# Two states that show the Tremblay–Turbiner–Winternitz integral

## The Hamiltonian and its spectrum

A spinless particle of mass $M$ moves in a plane, in a parabolic well of frequency $\omega$. Energies are in units of $\hbar\omega$ and lengths in units of $\ell=\sqrt{\hbar/M\omega}$. The Tremblay–Turbiner–Winternitz Hamiltonian is

$$H=-\frac12\left(\partial_r^2+\frac1r\partial_r\right)+\frac{r^2}{2}+\frac{\Lambda}{2r^2},\qquad \Lambda=-\partial_\phi^2+k^2\left[\frac{a^2-\frac14}{\cos^2k\phi}+\frac{b^2-\frac14}{\sin^2k\phi}\right].$$

Here $k,a,b>0$, and $\theta=k\phi$ runs from $0$ to $\pi/2$, so the particle occupies a wedge of opening $\pi/2k$. We take wave functions that are bounded at the apex and vanish as $\sin^{b+1/2}\theta$ and $\cos^{a+1/2}\theta$ at the walls.

The operator $\Lambda$ commutes with $H$. We call $H$ *superintegrable* if a further operator, polynomial in the momenta, commutes with $H$ and is not a function of $H$ and $\Lambda$.

Factoring out the wall behaviour turns the eigenvalue equation of $\Lambda$ into Jacobi's equation. For $j=0,1,2,\dots$ its solutions are

$$\Phi_j=\cos^{a+1/2}\theta\,\sin^{b+1/2}\theta\;P_j^{(b,a)}(\cos2\theta),$$

with $\Lambda\Phi_j=m^2\Phi_j$, where $m=ks$ and $s=2j+a+b+1$.

> **Predict.** How does $m$ enter the energy?

The radial equation is that of a plane oscillator with angular momentum $m$, which need not be an integer. For $n=0,1,2,\dots$ its solutions, normalised with weight $r\,dr$, are

$$R_{n,m}=(-1)^n\sqrt{\frac{2\,n!}{\Gamma(n+m+1)}}\;r^me^{-r^2/2}L_n^m(r^2),$$

where $L_n^m$ is a Laguerre polynomial and the sign is a convention. The energies are

$$E=2n+m+1=2n+1+k(2j+a+b+1).\tag{1}$$

## The smallest model

Set $a=b=\tfrac12$ and $k=\tfrac32$. The bracket in $\Lambda$ vanishes, leaving a parabolic dot between hard walls that meet at 60°. Now $m=3(j+1)$, the normalised states are $\sqrt{6/\pi}\,R_{n,m}\sin m\phi$, and $E=2n+3j+4$.

> **Predict.** Which is the lowest level that holds two states?

For a model dot with an assumed $\hbar\omega$ of 2 meV, the levels begin as follows.

| $(n,j)$ | $E$ | Energy (meV) |
|---|---|---|
| (0,0) | 4 | 8 |
| (1,0) | 6 | 12 |
| (0,1) | 7 | 14 |
| (2,0) | 8 | 16 |
| (1,1) | 9 | 18 |
| (3,0) and (0,2) | 10 | 20 |

An operator that commutes with $H$ maps each level into itself. On a single state it acts as a number and commutes with $\Lambda$, so two states are the fewest that can reveal a new integral. Our model is therefore the doublet at $E=10$, which involves no truncation:

$$|A\rangle=\sqrt{6/\pi}\,R_{3,3}\sin3\phi,\qquad |B\rangle=\sqrt{6/\pi}\,R_{0,9}\sin9\phi.$$

In this basis $\Lambda=\mathrm{diag}(3^2,9^2)$.

An assumed mass of 0.1 electron masses gives $\ell=$ 19.5 nm. The wedge is unchanged by dilation, so the virial theorem gives $\langle r^2\rangle=E$. Both states have a root-mean-square radius of 61.7 nm.

## Radial steps at fixed energy

> **Predict.** If $n$ falls by one, what must $m$ do to keep the energy fixed?

By (1), $m$ must rise by two. The operator that makes this step within the level $E$ is

$$K_m=\frac12\left[\frac{m+1}{r}\,\partial_r-\frac{m(m+1)}{r^2}+E\right].$$

Acting on $r^me^{-r^2/2}L(t)$, with $t=r^2$ and $L=L_n^m$, it replaces $L$ by $(m+1)L'+nL=-tL_{n-1}^{m+2}$. Likewise $K_{-m}$ replaces $L$ by $-(n+1)(n+m)L_{n+1}^{m-2}/t$. Including the normalisation,

$$K_mR_{n,m}=\sqrt{n(n+m+1)}\,R_{n-1,m+2},$$

$$K_{-m}R_{n,m}=\sqrt{(n+1)(n+m)}\,R_{n+1,m-2}\quad(m>2).\tag{2}$$

Three steps, $m=3\to5\to7\to9$, lead from the radial function of $A$ to that of $B$.

## From steps to a polynomial

The operator $K_m$ contains the quantum numbers of the state on which it acts. To remove them, put $z=x+iy$ and $D=\partial_x+i\partial_y$, and define

$$J=\tfrac14(z-D)(z+D)=\tfrac14(z^2-D^2).$$

For the oscillator in the whole plane, $z+D$ lowers the energy by one and $z-D$ raises it by one, so $J$ commutes with $H$. Apply $D(e^{im\phi}f)=e^{i(m+1)\phi}(f'-mf/r)$ twice and eliminate the second derivative with the radial equation. For a radial solution $R$ of energy $E$ and either sign of $m$, this gives

$$J\left(e^{im\phi}R\right)=e^{i(m+2)\phi}K_mR.$$

> **Predict.** Which combination of $J$ and $J^\dagger$ respects the walls?

The walls require sines whose index is a multiple of three. The lowest power of $J$ that shifts $m$ by such a multiple is $J^3$. Since $J^\dagger$ is the complex conjugate of $J$, the Hermitian operator

$$X=J^3+J^{\dagger3}$$

maps sines to sines. With $U_m=K_{m+4}K_{m+2}K_m$,

$$X(R\sin m\phi)=(U_mR)\sin(m+6)\phi+(U_{-m}R)\sin(m-6)\phi.\tag{3}$$

Thus $X$ is an integral of the wedge, of sixth order in the momenta.

## Solving the doublet

> **Predict.** Does $X$ have a diagonal element in either state?

For $A$, the first term of (3) gives $g|B\rangle$, where (2) yields

$$g=\sqrt{3\cdot7}\,\sqrt{2\cdot8}\,\sqrt{1\cdot9}=55.0.$$

The second term contains $\sin(-3\phi)=-\sin3\phi$ and so returns to $A$. Its radial operator is $K_1K_{-1}K_{-3}$, with $K_{-1}=E/2=5$. It gives $-d\,|A\rangle$, where

$$d=\sqrt{4\cdot6}\cdot5\cdot\sqrt{4\cdot6}=120.$$

For $B$, the first term vanishes because $n=0$, and the second gives $g|A\rangle$. Hence

$$X=\begin{pmatrix}-d&g\\ g&0\end{pmatrix},\qquad[\Lambda,X]=(9^2-3^2)\,g\begin{pmatrix}0&-1\\1&0\end{pmatrix}.$$

Every function of $H$ and $\Lambda$ commutes with $\Lambda$, and $X$ does not. The dot is superintegrable.

The eigenvalues of $X$ are

$$x_\pm=-\frac d2\pm\sqrt{\frac{d^2}{4}+g^2},$$

that is, $x_+=21.4$ and $x_-=-141$. The eigenvectors are proportional to $x_\pm|A\rangle+g|B\rangle$. They are stationary states that do not separate in polar coordinates. Measuring $X$ in state $A$ gives $x_+$ with the time-independent probability $x_+^2/(x_+^2+g^2)=0.131$.

## Comparison with the general statement

> **Predict.** For which $k$ does (1) have degenerate levels?

Equal energies require $\Delta n+k\,\Delta j=0$, so an irrational $k$ gives no degeneracy. For $k=p/q$ in lowest terms, the shift $(n,j)\to(n+p,j-q)$ preserves $E$. The lowest degenerate pair is $(p,0)$ and $(0,q)$, which is our doublet for $p=3$, $q=2$. At other hard-wall openings the states $(0,2)$ and $(3,0)$ differ by $(4k-6)\hbar\omega$, or 0.203 meV for the model dot at 59°.

Compare the energies of the six excited states $(n,j)$ of the table as the wedge opens, with $a=b=\tfrac12$ and $\hbar\omega=$ 2 meV held fixed. States of larger $j$ fall faster, so the curves of $A$ and $B$ cross just once, at 60°, where $k=\tfrac32$. In the range shown, the only other crossings among these six curves lie at $k=2$ and $k=1$, which are again rational.

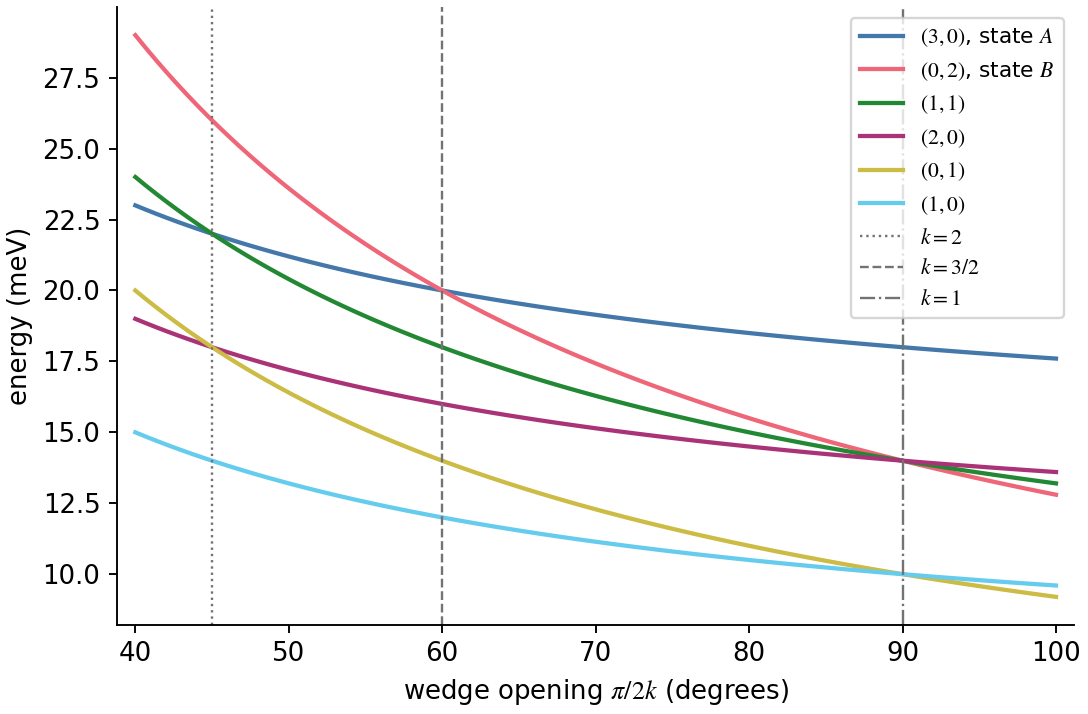

For general $a$ and $b$, the Jacobi recurrences supply the angular steps. Define

$$T_s=(s+1)\sin2\theta\,\partial_\theta+s(s+1)\cos2\theta+b^2-a^2.$$

Then, with $\Phi_{-1}=0$,

$$T_s\Phi_j=4(j+1)(j+a+b+1)\,\Phi_{j+1},\qquad T_{-s}\Phi_j=4(j+a)(j+b)\,\Phi_{j-1}.$$

> **Predict.** How many angular steps match $p$ radial steps?

Each angular step raises $m$ by $2k$, so $q$ of them raise it by $2p$, as $p$ radial steps do. The product

$$\Xi_s=\left(T_{s+2q-2}\cdots T_{s+2}T_s\right)\left(K_{ks+2p-2}\cdots K_{ks+2}K_{ks}\right)$$

sends $(n,j)$ to a nonzero multiple of $(n-p,j+q)$, or to zero if $n<p$. Similarly, $\Xi_{-s}$ sends it to $(n+p,j-q)$, or to zero if $j<q$.

The sum $\Xi_s+\Xi_{-s}$ is even in $s$, so it is a polynomial in $s^2$ and $E$. Write these two factors on the right and replace them by $\Lambda/k^2$ and $H$. The result is a differential operator $Y$ of finite order that contains no quantum numbers. It preserves every level but changes $j$, so it commutes with $H$ and not with $\Lambda$. This proves superintegrability for every positive rational $k$ and all $a,b>0$.

> **Predict.** What is $Y$ on the doublet?

For the dot, $T_{\pm s}\sin s\theta=s(s\pm1)\sin(s\pm2)\theta$. Therefore $Y$ acts as in (3), with the two terms weighted by $s(s+1)(s+2)(s+3)$ and $s(s-1)(s-2)(s-3)$. With $s=2$ for $A$ and $s=6$ for $B$,

$$Y=g\begin{pmatrix}0&360\\ 120&0\end{pmatrix}.$$

The diagonal element has disappeared because the second weight vanishes at $s=2$. The Hermitian part of this matrix is a multiple of the off-diagonal part of $X$: the general integral and the sixth-order one link the same two states through the same radial factor $g$.